\textbf{Lecturer.} A tungsten-filled via of diameter $w=500$~nm is recessed by F atoms for $t=240$~s, starting flush with the surrounding dielectric. Predict the sign and size of the change in recess depth $h$ when we double the atom flux, halve the diameter, double the reaction probability at the floor, halve that probability while doubling the flux, or add a mask.

\textbf{Student.} Which premises fix the depth in the first place?

\textbf{Lecturer.} Take a round hole with a flat floor and a plug longer than any depth we reach. Atoms enter with a cosine distribution at a flux $\Gamma$, which is independent of what the via consumes. They do not collide in the gas. The dielectric is not etched and re-emits every atom diffusely. The floor consumes an arriving atom with constant probability $S$ and re-emits the rest diffusely. Transport is steady at each depth, the floor flux is taken as uniform, and one transmission probability $K$ serves for both directions. We adopt the interpolation
\begin{equation}
\frac1K=1+\frac{3h}{4w},
\end{equation}
which gives $K=1$ at $h=0$ and tends to Knudsen's long-tube value $4w/(3h)$.

\textbf{Student.} Then why is the etch rate not simply proportional to $K$?

\textbf{Lecturer.} Because an atom that fails to react can try again. It leaves the floor with probability $1-S$ and is returned by the wall with probability $1-K$. Summing over all visits gives the Coburn--Winters floor flux,
\begin{equation}
\Gamma_f=K\Gamma\sum_{j=0}^{\infty}\bigl[(1-S)(1-K)\bigr]^j=\frac{K\Gamma}{K+S-KS}.
\end{equation}
Let the metal have atom density $n$, and let each metal atom take $\nu$ F atoms with it. The floor recedes at $S\Gamma_f/(\nu n)$, so
\begin{equation}
\frac{dh}{dt}=\frac{R_0}{1+u},\qquad R_0=\frac{S\Gamma}{\nu n},\qquad u=S\Bigl(\frac1K-1\Bigr)=\frac{3Sh}{4w}.
\end{equation}
Multiply by $1+u$ and integrate from $h=0$ at $t=0$:
\begin{equation}\label{eq:law}
h+\frac{3Sh^2}{8w}=R_0t .
\end{equation}
The two terms on the left are equal at $h_c=8w/(3S)$. For $h\ll h_c$ the depth grows as $R_0t$, and for $h\gg h_c$ as $\sqrt{h_cR_0t}$. The positive root is
\begin{equation}\label{eq:root}
h=\frac{h_c}{2}\Bigl(\sqrt{1+4z}-1\Bigr),\qquad z=\frac{R_0t}{h_c}=\frac{3S^2\Gamma t}{8\nu nw},
\end{equation}
and therefore $u=2h/h_c=\sqrt{1+4z}-1$.

\textbf{Student.} Where does our via lie between those limits?

\textbf{Lecturer.} Assume $S=0.2$, $\Gamma=2 \times 10^{18}\ \mathrm{cm^{-2}\,s^{-1}}$, $n=6 \times 10^{22}\ \mathrm{cm^{-3}}$ and removal as WF$_6$, so that $\nu=6$. All numbers that follow belong to this model. It gives $R_0=11.1$~nm/s, $h_c=6667$~nm and $z=0.400$. The recess is $h=2042$~nm deep, against $R_0t=2667$~nm on an open surface.

\textbf{Student.} That is short of the crossover. Why should transport matter yet?

\textbf{Lecturer.} The rate has already halved at $h_c/2$, and at $h_c$ it is $R_0/3$. Our via ends with $u=0.612$, at 62\% of its initial rate.

Compare the full depth $h(t)$ with its two limits, $R_0t$ and $\sqrt{h_cR_0t}$, plotted on logarithmic axes for $w=500$~nm, $S=0.2$ and $R_0=11.1$~nm/s. The limits cross at the depth $h_c$ when $t=600$~s, while the full curve stays below both and bends only gradually from one to the other. At our $t=240$~s it already lies 23\% below the open-surface line.

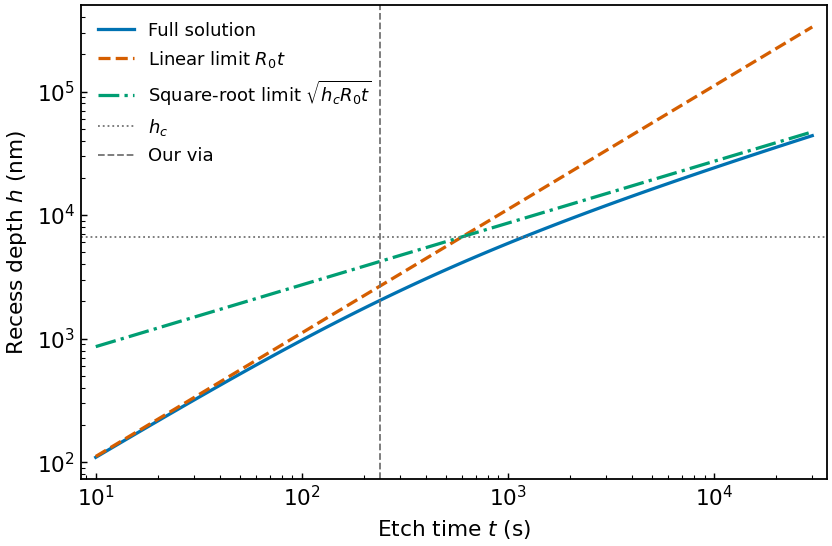

\textbf{Student.} Take the first change, then. Twice the flux gives twice the rate at any depth. Why not twice the depth?

\textbf{Lecturer.} Because the floor reaches the slower depths sooner. Flux and time enter Eq.~\eqref{eq:law} as the product $\Gamma t$, so doubling the flux is equivalent to doubling the time. Linear growth would give a factor $2$ and square-root growth a factor $\sqrt2$. Expect a gain between them.

\textbf{Student.} Halving the diameter admits a quarter of the atoms onto a quarter of the floor. Don't those cancel?

\textbf{Lecturer.} The areas cancel, but $h/w$ doubles at a given depth and $K$ falls. The linear limit does not contain $w$, while the square-root limit is proportional to $\sqrt w$. Expect a loss, with a factor between $1/\sqrt2$ and $1$.

\textbf{Student.} And $S$ multiplies the term that slows the etch. Shouldn't a more reactive floor give a shallower recess?

\textbf{Lecturer.} At fixed flux $R_0$ is proportional to $S$ as well. Divide Eq.~\eqref{eq:law} by $S$:
\begin{equation}\label{eq:dose}
\frac hS+\frac{3h^2}{8w}=\frac{\Gamma t}{\nu n}.
\end{equation}
Raising $S$ lowers the first term, so $h$ must rise. Dropping that term gives a ceiling which no value of $S$ can pass,
\begin{equation}
h<\sqrt{\frac{8w\Gamma t}{3\nu n}}=4216\ \mathrm{nm}.
\end{equation}
This is the square-root limit itself. Expect a factor between $1$ and $2$ when $S$ doubles.

\textbf{Student.} How can the surface chemistry drop out of an etch depth?

\textbf{Lecturer.} An atom that has reached the floor reacts, on that visit or a later one, with probability $S/(K+S-KS)$. For $K\ll S$ this approaches $1$, and the supply $K\Gamma$ sets the rate.

In the fourth change, halving $S$ and doubling $\Gamma$ leaves $R_0$ fixed. Equation~\eqref{eq:law} then responds through $S/w$, just as if the diameter had doubled. Expect a gain, by a factor between $1$ and $\sqrt2$.

\textbf{Student.} Those are ranges taken from two limits. Can you prove them and narrow them down?

\textbf{Lecturer.} Take the differential of Eq.~\eqref{eq:dose} and divide by $(h/S)(1+u)$:
\begin{equation}
d\ln h=\sigma_\Gamma\,d\ln(\Gamma t)+\sigma_w\,d\ln w+\sigma_S\,d\ln S,
\end{equation}
\begin{equation}
\sigma_\Gamma=\frac{1+u/2}{1+u},\qquad \sigma_w=\frac{u}{2(1+u)},\qquad \sigma_S=\frac1{1+u}.
\end{equation}
As $u$ runs from $0$ to infinity, $\sigma_\Gamma$ falls from $1$ to $1/2$, $\sigma_w$ rises from $0$ to $1/2$, and $\sigma_S$ falls from $1$ to $0$. The fourth change has the exponent $\sigma_\Gamma-\sigma_S=\sigma_w$. Integrating these bounds over a factor of two proves all four ranges. Our via has $\sigma_\Gamma=0.810$, $\sigma_w=0.190$ and $\sigma_S=0.620$. Holding the exponents at these values estimates the depth factor as $2^{\sigma}$ for a doubling and $2^{-\sigma}$ for a halving.

\textbf{Student.} That leaves the mask. Does a mask of thickness $m$ cost a depth $m$?

\textbf{Lecturer.} It costs less. Give it the same opening and wall properties as the via, and keep measuring $h$ from the original top of the plug. The tube length in $K$ becomes $h+m$, and integration gives
\begin{equation}\label{eq:mask}
\Bigl(1+\frac{3Sm}{4w}\Bigr)h+\frac{3Sh^2}{8w}=R_0t,\qquad
\frac{\partial h}{\partial m}=-\frac{u}{1+u+3Sm/(4w)},
\end{equation}
still with $u=3Sh/(4w)$. The derivative lies between $-1$ and $0$. For $m=500$~nm, its value at $m=0$ estimates a loss of 190 nm.

Now solve Eqs.~\eqref{eq:root} and \eqref{eq:mask} for each change, at the same etch time:
\begin{center}
\begin{tabular}{lccc}
\hline
Change & Estimated change (\%) & Calculated change (\%) & $h$ (nm)\\
\hline
$\Gamma\to2\Gamma$ & $+75.3$ & $+71.3$ & 3498\\
$w\to w/2$ & $-12.3$ & $-14.3$ & 1749\\
$S\to2S$ & $+53.7$ & $+40.4$ & 2867\\
$S\to S/2$, $\Gamma\to2\Gamma$ & $+14.1$ & $+11.6$ & 2278\\
Mask added & $-9.3$ & $-8.6$ & 1865\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The signs agree, but why do the first four estimates all give too deep a recess?

\textbf{Lecturer.} The exponents move during the change. The first three changes raise $z$ and hence $u$, which lowers $\sigma_\Gamma$ and $\sigma_S$ and raises $\sigma_w$: the gains shrink and the loss grows. The fourth change lowers $u$ and with it $\sigma_w$, so that gain shrinks too.

\textbf{Student.} The second depth is half the first. Is that an accident of the numbers?

\textbf{Lecturer.} It follows from $\sigma_\Gamma+\sigma_w=1$: scaling $w$ and $\Gamma t$ by a common factor scales $h$ by that factor. Halving both turns the first row into the second.

\textbf{Student.} Suppose two vias, of diameters $w$ and $w/2$, are to be recessed together. Since raising $S$ deepens both, does it also bring them closer in relative depth?

\textbf{Lecturer.} It drives them apart. Define the lag as $L=1-h(w/2)/h(w)$. Equation~\eqref{eq:root} gives
\begin{equation}
L=1-\frac{1+\sqrt{1+4z}}{1+\sqrt{1+8z}},
\end{equation}
with $z$ taken for the wider via. The lag rises with $z$, because $-\ln(1-L)$ is the integral of $\sigma_w$ over $\ln w$ between the two diameters, and $\sigma_w$ rises with $z$. Our reference conditions give a lag of 14.3\%. Doubling $S$ multiplies $z$ by four and raises the lag to 21.1\%. Halving $S$ while doubling the flux halves $z$ and lowers the lag to 10.4\%, at an unchanged open-surface rate.